# Interface roughness in a Ge/SiGe terahertz cascade: the electron at rest

## Result and conventions

Premises:

- Parabolic subbands with one isotropic in-plane mass $m$.
- Interface $j$ at $z_j$, band offset $\delta U$, local displacement $\Delta_j(\mathbf r)$. Perturbation: $\delta U\,\Delta_j(\mathbf r)\,\delta(z-z_j)$.
- $\langle\Delta_j(\mathbf r)\Delta_j(\mathbf r')\rangle=\Delta^2e^{-|\mathbf r-\mathbf r'|^2/\Lambda^2}$; different interfaces are uncorrelated.
- Born approximation, no Pauli blocking, real envelopes $\psi_n(z)$.

For a transition $i\to f$ with $E_{if}=E_i-E_f>0$:

$$\frac1{\tau_0}=\frac{\pi m\Delta^2\Lambda^2\delta U^2}{\hbar^3}\,e^{-b}\sum_j\psi_i^2(z_j)\psi_f^2(z_j),\qquad b=\frac{m\Lambda^2E_{if}}{2\hbar^2}.$$

The intrasubband part of the linewidth (full width at half maximum, in energy) is

$$\Gamma_0=\frac{\pi m\Delta^2\Lambda^2\delta U^2}{\hbar^2}\sum_j\left[\psi_2^2(z_j)-\psi_1^2(z_j)\right]^2.$$

**Assumption examined:** the electron has in-plane wavevector $k=0$ before it scatters. In $\Gamma_0$ this appears as $q\Lambda\to0$.

## Where it enters

The roughness spectrum is

$$S(q)=\int d^2r\,\Delta^2e^{-r^2/\Lambda^2}e^{i\mathbf q\cdot\mathbf r}=\pi\Delta^2\Lambda^2e^{-q^2\Lambda^2/4}.$$

**Lifetime.** The golden rule, summed over final states, gives

$$\frac1{\tau(k)}=\frac{m\,\delta U^2}{\hbar^3}\sum_j\psi_i^2(z_j)\psi_f^2(z_j)\int_0^{2\pi}\frac{d\theta}{2\pi}S(q),$$

$$q^2=k^2+k_f^2-2kk_f\cos\theta,\qquad k_f^2=k^2+\frac{2mE_{if}}{\hbar^2}.$$

Setting $k=0$ fixes $q^2=2mE_{if}/\hbar^2$ at every angle. This yields $1/\tau_0$.

**Linewidth.** Let $V_{nn}$ be the roughness matrix element for $\mathbf k\to\mathbf k'$ within subband $n$. The 2–1 coherence loses amplitude at half the sum of the two out-scattering rates and regains it through the product $V_{22}V_{11}^*$. For a coherence that depends on $|\mathbf k|$ alone, and with level shifts left out,

$$\Gamma(k)=2\pi\sum_{\mathbf k'}\langle|V_{22}-V_{11}|^2\rangle\,\delta(E_k-E_{k'}).$$

Here $q=2k\sin(\theta/2)$, so $k=0$ replaces $S(q)$ by $S(0)$. This yields $\Gamma_0$.

## Dropping it

Define $u=k^2\Lambda^2/2$. Then

$$\frac{q^2\Lambda^2}{4}=u+b-\sqrt{u(u+2b)}\cos\theta.$$

The angular integral is a modified Bessel function:

$$\frac{\tau_0}{\tau(k)}=e^{-u}I_0\!\left(\sqrt{u(u+2b)}\right).$$

With $I_0(x)=1+x^2/4+\dots$,

$$\frac{\tau_0}{\tau(k)}=1-u\left(1-\frac b2\right)+O(u^2).$$

Two effects compete. The angular mean of $q^2$ rises by $2k^2$, which contributes $-u$. The angular spread of $q^2$ favours small transfers, which contributes $+ub/2$.

The linewidth is the case $b=0$:

$$w(u)\equiv\frac{\Gamma(k)}{\Gamma_0}=e^{-u}I_0(u)=1-u+O(u^2).$$

**Thermal average.** Take Maxwellian subbands at a common electron temperature $T$ and set $t=E_k/k_BT$. Then $u=at$ with

$$a=\frac{mk_BT\Lambda^2}{\hbar^2},\qquad\langle u\rangle=a.$$

Let $1/\tau$ be the population-averaged rate. To first order in $a$,

$$\boxed{\frac{\tau_0}{\tau}=1-a\left(1-\frac b2\right),\qquad\frac{\Gamma}{\Gamma_0}=1-a}$$

The second formula also holds for the full width at half maximum of the thermally summed line with intrasubband roughness as its sole broadening. That line is a sum of concentric Lorentzians with weights $e^{-t}$, and to first order in $u$ averaging their profiles is the same as averaging their widths.

**All orders in $a$.** The Laplace transform of $I_0\!\left(\sqrt{at(at+2b)}\right)$ gives

$$\frac{\tau_0}{\tau}=\frac{1}{\sqrt{1+2a}}\exp\!\left[\frac ba\left(1+a-\sqrt{1+2a}\right)\right].$$

For the line, $\Gamma=y\,\Gamma_0$, where $y$ solves the half-height condition

$$\int_0^\infty e^{-t}\frac{w(at)}{y^2+w(at)^2}\,dt=\frac12\int_0^\infty\frac{e^{-t}}{w(at)}\,dt.$$

## Size in a model Ge/SiGe well

The transition energy is $E_{if}=E_{21}=$ 16 meV. Assumed model parameters: $m=$ 0.2 $m_e$, $\Lambda=$ 5 nm, and the three electron temperatures in the table. They give $b=$ 0.525.

| $T$ (K) | $a$ | $\tau_0/\tau$, first order | $\tau_0/\tau$, all orders | $\Gamma/\Gamma_0$, first order | $\Gamma/\Gamma_0$, all orders |
|---|---|---|---|---|---|
| 20 | 0.113 | 0.917 | 0.928 | 0.887 | 0.889 |
| 50 | 0.283 | 0.791 | 0.847 | 0.717 | 0.747 |
| 100 | 0.565 | 0.583 | 0.756 | 0.435 | 0.580 |

- At 50 K the first correction lowers the scattering rate by 20.9 % and the intrasubband linewidth by 28.3 %.
- In all three rows the first-order formula overstates the drop in the rate.
- The first correction to the rate changes sign at $b=2$, that is at $E_{if}=4\hbar^2/(m\Lambda^2)=$ 61.0 meV. The model transition lies below this energy, so its rate falls.

Up to what electron temperature is the first correction enough? The plot shows the scattering rate and the intrasubband linewidth, each relative to its $k=0$ value, against $T$ at fixed $E_{if}=$ 16 meV, $m=$ 0.2 $m_e$ and $\Lambda=$ 5 nm. The first-order lines fall increasingly below the all-orders curves as $T$ rises, and the gap opens at lower temperature for the rate than for the linewidth.

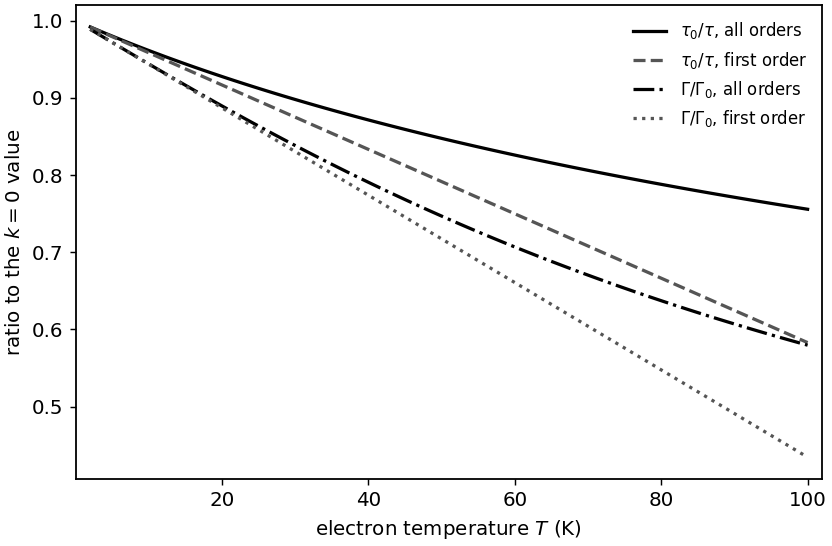

## Absolute values in the deep-well limit

Take one square well of width $L$ with the same confinement mass $m_z$ in well and barrier. Matching and normalising the envelopes gives, at either wall,

$$\delta U\,\psi_n^2=\frac{2E_n}{L+2/\kappa_n},\qquad\kappa_n=\frac{\sqrt{2m_z(\delta U-E_n)}}{\hbar}.$$

For $\delta U\to\infty$ the right side tends to $2E_n/L$, with $E_n=n^2\pi^2\hbar^2/(2m_zL^2)$. Summing over two walls:

$$\delta U^2\sum_j(\psi_2^2-\psi_1^2)^2=\frac{8E_{21}^2}{L^2}=\frac{18\pi^4\hbar^4}{m_z^2L^6},\qquad\delta U^2\sum_j\psi_1^2\psi_2^2=\frac{32E_{21}^2}{9L^2}.$$

At fixed $\Delta$, $\Lambda$ and masses, $\Gamma_0\propto L^{-6}$. The rate $1/\tau_0$ has the same prefactor scaling, multiplied by $e^{-b}$ with $b\propto L^{-2}$.

With assumed $m_z=$ 0.12 $m_e$ and $\Delta=$ 0.2 nm, the transition energy fixes $L=$ 24.2 nm. At 50 K:

| Quantity | $k=0$ | thermal, all orders |
|---|---|---|
| roughness lifetime (ps) | 87.1 | 103 |
| intrasubband linewidth (µeV) | 28.7 | 21.5 |

**Consequence for fitting.** Since $\Gamma\propto\Delta^2$, inserting the thermal intrasubband width into the $k=0$ formula returns a height $\sqrt y\,\Delta$. At 50 K the model's 0.2 nm would be read as 0.173 nm.